Dear colleague,

In the model set out below, a series stack of $n$ velocity-saturated transistors delivers an initial discharge current smaller than that of one transistor by the factor $1+(n-1)K/G$. Here $K$ is the transconductance of the saturated top device and $G$ is the conductance of each device beneath it. For $K<G$ the factor is less than $n$. I derive this from two circuit laws, obtain those laws from a channel model that also fixes their range, and then evaluate the result for your cooled two-high stack.

## Premises

1. There are $n$ identical n-channel transistors in series, each of width $W$ and channel length $L$. The source of the bottom device is grounded, and all potentials are measured from ground. The drain of the top device is the output, loaded by a fixed capacitance $C_L$ charged to the supply voltage $V_{DD}$.
2. At time $t=0$ all gates step to $V_{DD}$, and no pull-up conducts afterwards.
3. The devices respond quasi-statically, the internal nodes have no capacitance, and the gates and substrate draw no current. One current $I$, counted positive from output to ground, therefore passes through every device. Its value while the output is still at $V_{DD}$ is the *initial current*.
4. The threshold $V_T$ is a constant with $0<V_T<V_{DD}$. There is no body effect, no threshold shift with drain voltage and no contact resistance.

I write $U=V_{DD}-V_T$ for the overdrive of a device with grounded source, and $V_x$ for the source potential of the top device.

## The stack current from two circuit laws

Take the top device to be saturated, with a current proportional to its own overdrive and independent of its drain voltage. Its gate-to-source voltage is $V_{DD}-V_x$, so

$$I=K\,(V_{DD}-V_T-V_x)=K\,(U-V_x). \tag{1}$$

Take each of the $n-1$ lower devices to be a linear conductance $G$. Each carries $I$ and drops $I/G$, and the drops add:

$$V_x=(n-1)\,\frac{I}{G}. \tag{2}$$

I call equations (1) and (2) the *lumped model*. Inserting (2) into (1) gives $I=KU-(n-1)(K/G)\,I$. Collecting the terms in $I$ gives the initial current of the stack,

$$\boxed{\,I_n=\frac{K\,(V_{DD}-V_T)}{1+(n-1)K/G}\,} \tag{3}$$

A single device has $V_x=0$ and carries $I_1=KU$. With the abbreviation $r=K/G$, the degradation factor is

$$D_n\equiv\frac{I_1}{I_n}=1+(n-1)\,r. \tag{4}$$

Subtracting this from $n$ leaves

$$n-D_n=(n-1)(1-r).$$

For $n\ge2$ the right side is positive if and only if $r<1$. Thus **for $K<G$ the initial current falls by less than the factor $n$**.

Putting (3) back into (2) gives the potential of the internal node:

$$\frac{V_x}{U}=\frac{(n-1)\,r}{1+(n-1)\,r}=1-\frac{1}{D_n}. \tag{5}$$

The fraction of current lost therefore equals the fraction of overdrive that the lower devices take from the top one by lifting its source.

## Where K and G come from

To connect $K$ and $G$ with device parameters, keep premises 1 to 4 and replace the two circuit laws by the following *channel model*.

- Let $y$ run along a channel from source to drain, and let $V(y)$ be the channel potential. The mobile charge per area has magnitude $C_{ox}(U-V)$, where $C_{ox}$ is the gate capacitance per area.
- The current is carried by drift at speed $v$, so that $I=WC_{ox}(U-V)\,v$.
- The speed is $v=\mu\,dV/dy$, with constant mobility $\mu$, up to a ceiling $v_s$ that it cannot exceed.
- Once the speed at the drain end of a channel reaches $v_s$, any further drain voltage drops across a region of zero length and leaves the current unchanged.

These premises decide which device saturates. The potential rises along the path from ground to output, so the charge $C_{ox}(U-V)$ falls. Because $I$ is the same everywhere, the speed rises along that path. If it reached $v_s$ in a lower device, it would have to exceed $v_s$ in the next one, which is excluded. The lower devices are therefore unsaturated, and the ceiling is first reached at the drain end of the top device.

**The conductance.** Consider a channel whose potential runs from $V_a$ at the source to $V_b$ at the drain, with the speed below $v_s$ in its interior. Then $I\,dy=W\mu C_{ox}(U-V)\,dV$, and integration over the length gives

$$IL=W\mu C_{ox}\left[U(V_b-V_a)-\frac{V_b^2-V_a^2}{2}\right]. \tag{6}$$

Factoring out $U(V_b-V_a)$ turns this into

$$I=G\,(V_b-V_a)\left[1-\frac{V_a+V_b}{2U}\right],\qquad G=\frac{W\mu C_{ox}U}{L}. \tag{7}$$

In a lower device both $V_a$ and $V_b$ are at most $V_x$. Equation (2) follows when the bracket is replaced by 1, from which it differs by at most $V_x/U$.

**The transconductance.** Let $V_s$ be the channel potential at the point in the top device where the speed reaches $v_s$. Evaluating the current there gives

$$I=K\,(U-V_s),\qquad K=WC_{ox}v_s. \tag{8}$$

The field in the channel leading up to that point is at most $v_s/\mu$. The drop $V_s-V_x$ along it is therefore at most

$$V_c=\frac{v_sL}{\mu}.$$

Equation (1) follows when $V_s$ is replaced by $V_x$, which raises the right side of (8) by at most $KV_c$.

**The ratio.** Dividing $K$ from (8) by $G$ from (7) cancels the width and the gate capacitance:

$$r=\frac{K}{G}=\frac{v_sL}{\mu U}=\frac{V_c}{V_{DD}-V_T}. \tag{9}$$

The condition $K<G$ thus says that the overdrive exceeds $V_c$. The same bound on the field applies to each lower device, so $V_x\le(n-1)V_c$. The bracket in (7) then differs from 1 by at most $(n-1)r$, and the replacement in (8) amounts to at most the fraction $r$ of $KU$. Both steps are controlled when $nr\ll1$, which is the range in which the channel model reduces to the lumped one.

## The channel model without the two replacements

The channel model can also be solved as it stands. Write (6) for each device and add the $n$ equations. The drain potential of one device is the source potential of the next, so the internal potentials cancel. With the top channel ending at potential $V_b$,

$$nIL=W\mu C_{ox}\left(UV_b-\frac{V_b^2}{2}\right). \tag{10}$$

This is the equation of a single device of length $nL$. As $V_b$ increases from 0 toward $U$, the current grows while the charge at the drain end tends to zero. The speed there consequently reaches $v_s$ at one potential $V_b=V_s<U$. Since $U<V_{DD}$, the stack is saturated at the start of the discharge.

Set $V_b=V_s$ and define $w=I/K$, which equals $U-V_s$ by (8). Then $UV_s-V_s^2/2=(U^2-w^2)/2$. Using also $W\mu C_{ox}/L=K/V_c$, equation (10) becomes

$$w^2+2nV_c\,w-U^2=0.$$

The current is positive, so the root we need is $w=\sqrt{U^2+n^2V_c^2}-nV_c$. Marking results of the channel model with a tilde, we have

$$\tilde I_n=KU\left(\sqrt{1+n^2r^2}-nr\right)=\frac{KU}{\sqrt{1+n^2r^2}+nr}, \tag{11}$$

$$\tilde D_n\equiv\frac{\tilde I_1}{\tilde I_n}=\frac{\sqrt{1+n^2r^2}+nr}{\sqrt{1+r^2}+r}. \tag{12}$$

Adding (6) over the lower $n-1$ devices alone gives $U\tilde V_x-\tilde V_x^2/2=(n-1)V_c\tilde I_n/K$. The root below $U$ is

$$\tilde V_x=U-\sqrt{U^2-2(n-1)V_c\,\tilde I_n/K}. \tag{13}$$

To compare (12) with (4), use $\sqrt{1+z^2}+z=\exp(\operatorname{arsinh}z)$ and $\operatorname{arsinh}z=z+O(z^3)$. At fixed $n$ these give $\ln\tilde D_n=(n-1)r+O(r^3)$, and hence

$$\tilde D_n=1+(n-1)\,r+\tfrac12(n-1)^2r^2+O(r^3). \tag{14}$$

The lumped factor (4) is therefore correct through first order in $r$. The currents themselves differ already at first order: (11) gives $\tilde I_n/KU=1-nr+O(r^2)$, whereas (3) gives $1-(n-1)r+O(r^2)$. The extra term $-r$ is the same for every $n$, so it cancels from the ratio at this order.

For $n\ge2$ and any $r$ we also have $\sqrt{1+n^2r^2}<n\sqrt{1+r^2}$, because the squares of the two sides differ by $n^2-1$. The numerator of (12) is thus less than $n$ times the denominator, so $\tilde D_n<n$. The same inequality shows that

$$\frac{d\ln\tilde D_n}{dr}=\frac{n}{\sqrt{1+n^2r^2}}-\frac{1}{\sqrt{1+r^2}}>0.$$

The factor $\tilde D_n$ rises steadily from 1 at $r\to0$ to $n$ at $r\to\infty$, the limit in which the speed has no ceiling. The crossing $D_n=n$ at $K=G$ belongs to the lumped model and lies outside the range $nr\ll1$. In the channel model, any finite $v_s$ keeps the degradation below $n$.

Compared with the lumped factor (4), the channel factor (12) starts with the same value and slope at $r=0$ but then bends over, as the plot against $r$ shows for $n=2$. The lumped line crosses 2 at $r=1$, whereas the channel curve only approaches 2 from below. The vertical line marks the cooled stack evaluated below, at $r$ = 0.217, where the two factors still nearly coincide.

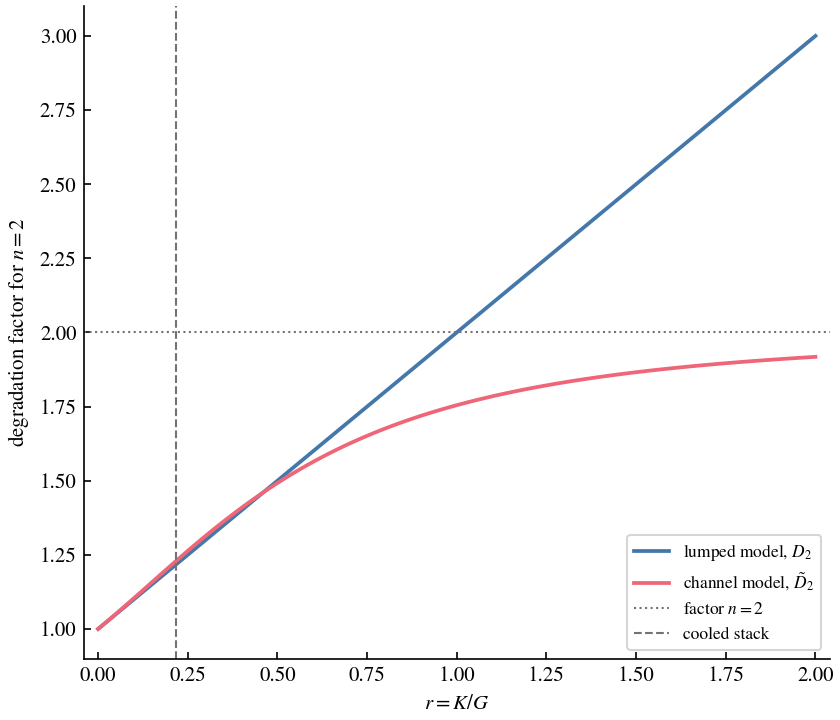

## Delay and sizing

The output obeys $C_L\,dV_{out}/dt=-I$. In the channel model the current keeps its initial value as long as $V_{out}\ge V_s=U-\tilde I_n/K$. If $V_s\le V_{DD}/2$, the output falls linearly to half the supply, which it reaches at

$$t_n=\frac{C_LV_{DD}}{2\tilde I_n},\qquad\text{so that}\qquad\frac{t_n}{t_1}=\tilde D_n. \tag{15}$$

The single device has the larger current and hence the smaller $V_s$, so it meets the condition whenever the stack does.

By (9), $r$ is independent of $W$, and by (11) the current is then proportional to $W$. Widening every device by the factor $\tilde D_n$ therefore restores the current and the delay of a single device at the same $C_L$.

## A two-high stack at 77 K

Take $n=2$, with $L$ = 130 nm and $W$ = 1000 nm. Temperature enters the model through $\mu$, $v_s$ and $V_T$. By (9), cooling lowers $r$, and with it the degradation, if it multiplies $\mu U$ by a larger factor than it multiplies $v_s$.

For the stack at 77 K I use the following assumed parameters, so the results are those of the model and not of a measured device.

| Assumed parameter | Value |
|---|---|
| Supply $V_{DD}$ | 1.2 V |
| Threshold $V_T$ | 0.45 V |
| Mobility $\mu$ | 800 cm²/(V s) |
| Speed ceiling $v_s$ | 1.0 × 10⁷ cm/s |
| Gate capacitance $C_{ox}$ | 0.015 F/m² |
| Load $C_L$ | 10 fF |

These give $U$ = 0.750 V and $V_c$ = 0.163 V. The two device coefficients are $K$ = 1.50 mA/V and $G$ = 6.92 mA/V. Their ratio is $r$ = 0.217, so $K<G$ holds. Equations (3) to (5) and (11) to (13) then yield:

| Quantity | Lumped model | Channel model |
|---|---|---|
| Single-device current (mA) | 1.12 | 0.907 |
| Initial stack current (mA) | 0.925 | 0.739 |
| Internal node $V_x$ (V) | 0.134 | 0.116 |
| Degradation factor | 1.22 | 1.23 |

The lumped stack current exceeds that of the channel model by 25%, while the two degradation factors differ by 0.96% of the channel value. The closer agreement of the ratios reflects the cancellation found below (14).

In the channel model the stack stays saturated down to $V_s$ = 0.258 V, which is below half the supply, so (15) applies. The delay grows from 6.61 ps for one device to 8.12 ps for the stack, whereas a factor of 2 would give 13.2 ps. To recover the single-device delay in this model, you would widen both transistors to 1230 nm, an increase of 23%.